# Channel hot-electron injection efficiency in an exponential drain field

An NROM cell is programmed by channel electrons that cross the bottom oxide of an oxide–nitride–oxide stack and enter the nitride. The injection efficiency is $\eta=I_g/I_d$, where $I_d$ is the channel current and $I_g$ is the current that passes over the bottom-oxide barrier, both taken as magnitudes. For the model stated below, before oxide collection losses and to leading order in $1/u$, the efficiency is

$$
\eta_0=\frac{l}{4L_r}\left(\frac{qE_mL}{B}\right)^2\exp\left(-\frac{B}{qE_mL}\right)=\frac{l}{4L_r}\,\frac{e^{-u}}{u^2},
\qquad u\equiv\frac{B}{qE_mL}. \tag{1}
$$

Here $q$ is the elementary charge, $E_m$ the peak lateral field, $l$ the decay length of that field, $L$ the mean free path for energy loss, $L_r$ the redirection length and $B$ the barrier energy. The parameter $u$ measures the barrier in units of the energy gained over one mean free path at the peak field.

The first derivation finds the injection probability at each position and integrates it along the channel. The second finds the energy spectrum of all redirected electrons and filters it through the barrier.

## The model

**Premise 1: field.** The arsenic drain is modelled as an abrupt junction with no field and no injection on its heavily doped side. The coordinate $x$ runs from the junction toward the source, so electrons travel toward $x=0$. The magnitude of the lateral field is

$$
E(x)=E_m e^{-x/l},\qquad 0\le x<\infty .
$$

The potential drop across this region is $V=\int_0^\infty E\,dx=E_m l$.

**Premise 2: energy distribution.** Energy-losing collisions occur at random with mean free path $L$, and each returns the electron to the conduction-band edge. The probability that an electron has flown farther than $s$ since its last such collision is then $e^{-s/L}$. In a uniform field this flight supplies the kinetic energy $\varepsilon=qEs$, which gives the normalised distribution

$$
g(\varepsilon,x)=\frac{1}{W}\,e^{-\varepsilon/W},\qquad W=qE(x)L. \tag{2}
$$

The local-field premise is that Eq. (2) holds at each $x$ with the field at that point. The largest value of $W$ is $W_m=qE_mL=B/u$.

**Premise 3: redirection.** In a length $dx$ an electron undergoes an elastic, isotropic redirection with probability $dx/L_r$, independent of its energy. These events are taken to leave $g$ and $I_d$ unchanged, which presupposes $\eta\ll1$.

**Premise 4: escape.** The band is isotropic and parabolic. A redirected electron is injected if it moves toward the oxide and the kinetic energy of its motion normal to the interface exceeds $B$. The barrier is the same at every $x$ and does not depend on the field, and tunnelling is excluded.

**Premise 5: no collection losses.** Every electron that meets the escape condition counts toward $I_g$. Scattering on the way to the interface, return from the oxide and incomplete capture in the nitride are outside the definition of $\eta$.

### The escape cone

Let $\theta$ be the angle between the velocity and the interface normal that points into the oxide. Premise 4 requires $\cos\theta>\sqrt{B/\varepsilon}\equiv\cos\theta_c$. The fraction of directions inside this cone is zero for $\varepsilon\le B$, and for $\varepsilon>B$ it is

$$
f=\frac12\int_0^{\theta_c}\sin\theta\,d\theta=\frac12\left(1-\sqrt{\frac{B}{\varepsilon}}\right). \tag{3}
$$

In terms of the relative excess energy $t=(\varepsilon-B)/B$, this is $f=\tfrac12[1-(1+t)^{-1/2}]$. At $t=0$ the function vanishes and has slope $1/4$. Its second derivative, $-\tfrac38(1+t)^{-5/2}$, lies between $-3/8$ and zero for $t\ge0$, so Taylor's theorem gives

$$
\frac t4-\frac{3t^2}{16}\le f\le\frac t4 . \tag{4}
$$

## Route 1: integration along the channel

### The local lucky-electron probability

The probability that a redirection at $x$ leads to injection is the average of $f$ over the local distribution $g$. With the linear cone $f=t/4$, this average is

$$
P=\int_B^\infty\frac{\varepsilon-B}{4B}\,\frac{e^{-\varepsilon/W}}{W}\,d\varepsilon
=\frac14\,\frac{qEL}{B}\exp\left(-\frac{B}{qEL}\right). \tag{5}
$$

The exponential is the probability of having an energy above the barrier. The prefactor is the cone fraction $t/4$ at the mean excess energy $W$ of those electrons.

The quadratic term in Eq. (4) averages to $(3W^2/8B^2)e^{-B/W}$, which equals $P$ times $3W/(2B)$. Since $W\le W_m$, replacing the linear cone by the full one lowers $P$ by a fraction of at most $3/(2u)$ at any position.

### Summing over position

By Premise 3, the slice $dx$ contributes the current $I_d\,P\,dx/L_r$. The efficiency of this route is therefore

$$
\eta_1=\frac1{L_r}\int_0^\infty P\big(E(x)\big)\,dx. \tag{6}
$$

Take the local exponent as the integration variable:

$$
v=\frac{B}{qE(x)L}=u\,e^{x/l},\qquad dx=l\,\frac{dv}{v},\qquad P=\frac{e^{-v}}{4v}.
$$

The junction maps to $v=u$ and the source side to $v\to\infty$, so

$$
\eta_1=\frac{l}{4L_r}\,J(u),\qquad J(u)=\int_u^\infty\frac{e^{-v}}{v^2}\,dv=\frac{\mathcal E_2(u)}{u}. \tag{7}
$$

Here $\mathcal E_n(u)=\int_1^\infty z^{-n}e^{-uz}\,dz$ is the generalised exponential integral.

### Extracting the leading term

Integrating by parts once, and then a second time, gives

$$
J(u)=\frac{e^{-u}}{u^2}-2\int_u^\infty\frac{e^{-v}}{v^3}\,dv
=\frac{e^{-u}}{u^2}\left(1-\frac2u\right)+6\int_u^\infty\frac{e^{-v}}{v^4}\,dv .
$$

Both remaining integrals are positive, so the first form is an upper bound on $J$ when its integral is dropped, and the second is a lower bound. Dividing by $e^{-u}/u^2$ yields

$$
1-\frac2u<\frac{\eta_1}{\eta_0}<1. \tag{8}
$$

The ratio tends to one as $u\to\infty$, which establishes Eq. (1). The last integral is smaller than $e^{-u}/u^4$, so $-2/u$ is the first correction.

### Where the electrons are injected

Equation (1) can be regrouped as

$$
\eta_0=P(E_m)\,\frac{w}{L_r},\qquad w=\frac lu .
$$

The cell thus injects as if the peak field acted over a width $w$. One factor $1/u$ in Eq. (1) comes from the escape cone, and the other comes from this narrowing of the injection zone relative to $l$.

The share of $\eta_1$ injected farther than $X$ from the junction is $J(u+\Delta)/J(u)$, with $\Delta=u(e^{X/l}-1)$. Shifting the integration variable by $\Delta$ shows that $J(u+\Delta)<e^{-\Delta}J(u)$. Because $\Delta\ge uX/l$, this share is less than $e^{-X/w}$. At least nine tenths of the injection therefore occurs within $w\ln10$ of the junction.

## Route 2: the energy spectrum of redirected electrons

### Building the spectrum

Define $n(\varepsilon)\,d\varepsilon$ as the mean number of redirections that one electron undergoes, anywhere in the channel, with its energy in the interval $d\varepsilon$. Premises 2 and 3 give

$$
n(\varepsilon)=\frac1{L_r}\int_0^\infty g(\varepsilon,x)\,dx .
$$

The exponential field obeys $dW/dx=-W/l$, and hence

$$
\frac{\partial}{\partial x}e^{-\varepsilon/W}=\frac{\varepsilon}{W^2}\,\frac{dW}{dx}\,e^{-\varepsilon/W}=-\frac{\varepsilon}{l}\,g(\varepsilon,x).
$$

At fixed energy, $g$ is a derivative with respect to $x$, and its integral is set by the two end points. For $\varepsilon>0$ the quantity $e^{-\varepsilon/W}$ vanishes on the source side, where $W\to0$. The junction end leaves

$$
n(\varepsilon)=\frac{l}{L_r}\,\frac{e^{-\varepsilon/W_m}}{\varepsilon}. \tag{9}
$$

The whole drain field therefore acts as a single source of hot electrons, with an exponential tail set by the peak field. The barrier has not yet entered the calculation.

### Filtering through the barrier

Each redirection at energy $\varepsilon$ leads to injection with the probability $f$ of Eq. (3). Keeping the full cone gives

$$
\eta_2=\int_B^\infty n f\,d\varepsilon
=\frac{l}{2L_r}\int_B^\infty\left(1-\sqrt{\frac B\varepsilon}\right)\frac{e^{-\varepsilon/W_m}}{\varepsilon}\,d\varepsilon .
$$

With $z=\varepsilon/B$, each of the two terms is an exponential integral:

$$
\eta_2=\frac{l}{2L_r}\left[\mathcal E_1(u)-\mathcal E_{3/2}(u)\right]. \tag{10}
$$

### Expanding at the threshold

Setting $\varepsilon=B(1+t)$ turns the same integral into a Laplace transform:

$$
\eta_2=\frac{l}{2L_r}\,e^{-u}\int_0^\infty h(t)\,e^{-ut}\,dt,\qquad h(t)=\frac{1}{1+t}-\frac{1}{(1+t)^{3/2}} .
$$

The function $h$ is bounded for $t\ge0$ and has the power series $h=t/2-7t^2/8+\dots$ at the threshold. Under these conditions Watson's lemma gives the expansion for large $u$ by termwise integration. Using $\int_0^\infty t^ke^{-ut}\,dt=k!/u^{k+1}$,

$$
\eta_2=\frac{l}{2L_r}\,e^{-u}\left[\frac1{2u^2}-\frac{7}{4u^3}+O(u^{-4})\right]
=\eta_0\left[1-\frac{7}{2u}+O(u^{-2})\right].
$$

The leading term is again Eq. (1), obtained without the local probability of Eq. (5). In this route the power $u^{-2}$ arises because the escape cone opens linearly with the excess energy.

A bound at finite $u$ follows from $h=2f/(1+t)$. The upper half of Eq. (4) gives $h\le t/2$. The lower half gives $h\ge t/2-7t^2/8$, because

$$
\frac t2-\frac{3t^2}{8}-(1+t)\left(\frac t2-\frac{7t^2}{8}\right)=\frac{7t^3}{8}\ge0 .
$$

Transforming both bounds yields

$$
1-\frac{7}{2u}\le\frac{\eta_2}{\eta_0}\le1. \tag{11}
$$

## What each route assumes

**Route 1** assumes that injection can be written as a sum of local contributions, each given by Eq. (5). That probability contains the linearised escape cone. Equation (6) accepts any field profile, and the exponential form enters at the change of variable. The route keeps the position of injection and averages out the energy.

**Route 2** assumes the full distribution of Eq. (2) and uses the exponential field at the outset, to obtain Eq. (9). It sums over position before applying the escape condition, so that condition has to be the same along the channel. It does not linearise the cone, and another position-independent escape probability can replace $f$ without changing Eq. (9). The route keeps the energy and sums out the position.

| | Route 1 | Route 2 |
|---|---|---|
| Intermediate quantity | Local probability $P$ | Spectrum $n(\varepsilon)$ |
| Escape cone | Linear, $t/4$ | Full, Eq. (3) |
| Large-$u$ method | Integration by parts | Watson's lemma |
| First relative correction to $\eta_0$ | $-2/u$ | $-7/(2u)$ |

The two corrections differ by $3/(2u)$, which is the cone-curvature term that Route 1 drops. Since $f\le t/4$, the three efficiencies are ordered as $\eta_2\le\eta_1<\eta_0$.

The ratios $\eta_1/\eta_0$ and $\eta_2/\eta_0$ depend only on $u$ and are plotted against it, together with the lower bounds of Eqs. (8) and (11). As $u$ grows, each ratio closes in on its bound and rises slowly toward one, so Eq. (1) overestimates both efficiencies throughout. At the marked value $u$ = 6.67, which belongs to the model cell treated below at 0.6 MV/cm, the ratios are 0.79 and 0.67.

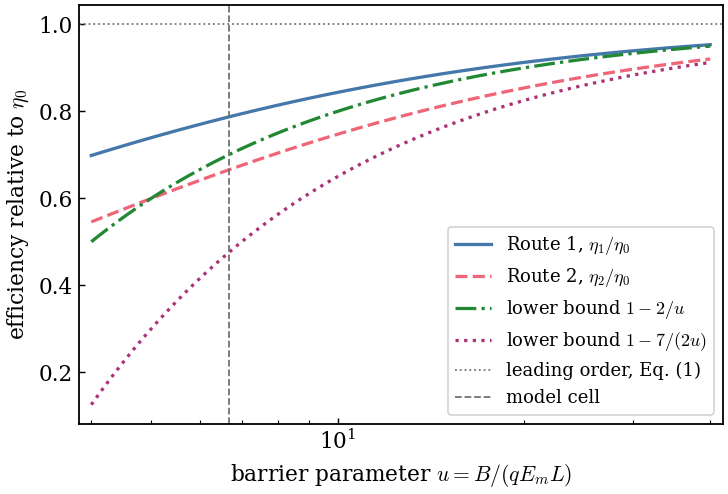

**Both routes** rest on Premises 1 to 5 and need $u\gg1$ to reduce to Eq. (1). Their agreement checks the integration and leaves the shared premises untested.

The condition behind the local-field premise follows from tracing a collision-free flight through the varying field. An electron that starts from rest at $x=s$ reaches the junction with energy $qE_ml\,(1-e^{-s/l})$. Provided that $qV>B$, it reaches the barrier energy for a flight length $s_B$ given by

$$
\frac{s_B}{L}=-\frac lL\ln\left(1-\frac{uL}{l}\right)=u+\frac{u^2L}{2l}+\dots \tag{12}
$$

The probability of that flight is $e^{-s_B/L}$, whereas Eq. (2) assigns the probability $e^{-u}$ to energies above $B$ at the junction. The two agree when $u^2L/(2l)\ll1$. Outside that range, Eq. (2) is a postulate of the model and does not follow from collision-free flight.

## A model cell in numbers

Take a model NROM cell with the assumed parameters $B$ = 3.2 eV, $L$ = 8 nm, $L_r$ = 60 nm and $l$ = 80 nm. Equations (1), (7) and (10) give the following values for this model at three peak fields.

| $E_m$ (MV/cm) | $u$ | $\eta_0$ | $\eta_1$ | $\eta_2$ | $\eta_2/\eta_0$ |
|---|---|---|---|---|---|
| 0.5 | 8 | 1.75 × 10⁻⁶ | 1.42 × 10⁻⁶ | 1.23 × 10⁻⁶ | 0.704 |
| 0.6 | 6.67 | 9.54 × 10⁻⁶ | 7.51 × 10⁻⁶ | 6.35 × 10⁻⁶ | 0.665 |
| 0.7 | 5.71 | 3.37 × 10⁻⁵ | 2.57 × 10⁻⁵ | 2.12 × 10⁻⁵ | 0.631 |

Each row satisfies the bounds of Eqs. (8) and (11). At 0.6 MV/cm the potential drop is 4.80 V, and a channel current of 0.2 mA gives an injected current of 1.91 nA from Eq. (1) or 1.27 nA from Eq. (10). The injection width is $w$ = 12 nm. By Eq. (7), nine tenths of the injection occurs within 19.6 nm of the junction, inside the bound $w\ln10$ = 27.6 nm.

At the same field, $u^2L/(2l)$ is 2.22, which exceeds one. Equation (12) gives $s_B$ = 87.9 nm in place of the uniform-field length $uL$ = 53.3 nm, and the flight probability is 0.0133 times the local value. The tabulated efficiencies therefore rest on Eq. (2) as a postulate.

Within that model, differentiating Eq. (1) gives the sensitivities to the peak field and to the decay length, the second with $E_m=V/l$:

$$
\left.\frac{\partial\ln\eta_0}{\partial\ln E_m}\right|_{l}=u+2,\qquad
\left.\frac{\partial\ln\eta_0}{\partial\ln l}\right|_{V}=-(u+1).
$$

At 0.6 MV/cm these are 8.67 and −7.67. At a fixed potential drop $u=Bl/(qVL)$ is proportional to $l$, so a shorter decay length raises $\eta_0$ and leaves the injection width $w=l/u=qVL/B$ unchanged.